Two electrons that don't repel each other sit in a one-dimensional box with hard walls, on a lattice. I know their target density, and I want the strength $b$ of the attractive potential $v^*$ that produces it. The target was made at $b=1$, so I can follow the trial potential from zero and see how far it still has to go.

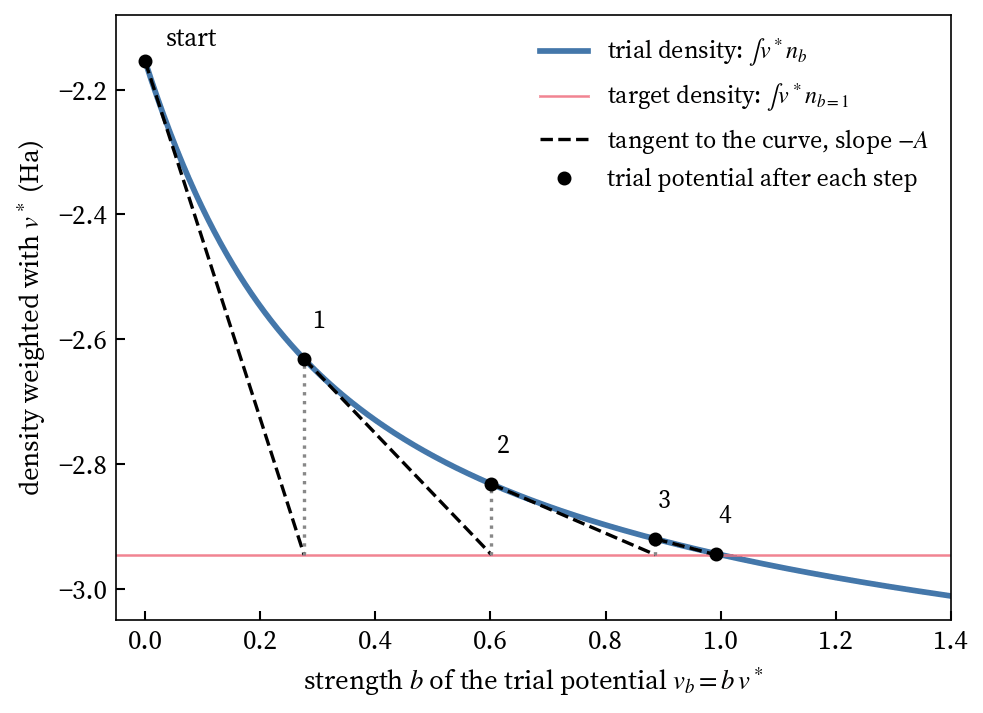

Every dashed tangent reaches the red line too early, so the potential is always left too weak. My explanation is that the blue curve flattens: as the well deepens, the same increase in $b$ shifts less charge into it, while each tangent assumes that the response stays as it was.

If curvature causes the miss, the distance left should scale roughly as the square of the distance before the step. Dot 1 leaves 0.72 of the initial 1, so I take 0.72 as the factor.

- Step 2: $0.72\times0.72^2\approx0.37$. Dot 2 leaves 0.40.
- Step 3: $0.72\times0.40^2\approx0.12$. Dot 3 agrees to within my reading.

Squaring what dot 3 really leaves puts dot 4 almost on the crossing, and there it is.

I expected this rule only close to the answer. It works from the first step because the blue curve is nearly a hyperbola, with $b$ entering as $1/(b+0.39)$, and that shape keeps the factor at $1/1.39\approx0.72$ throughout.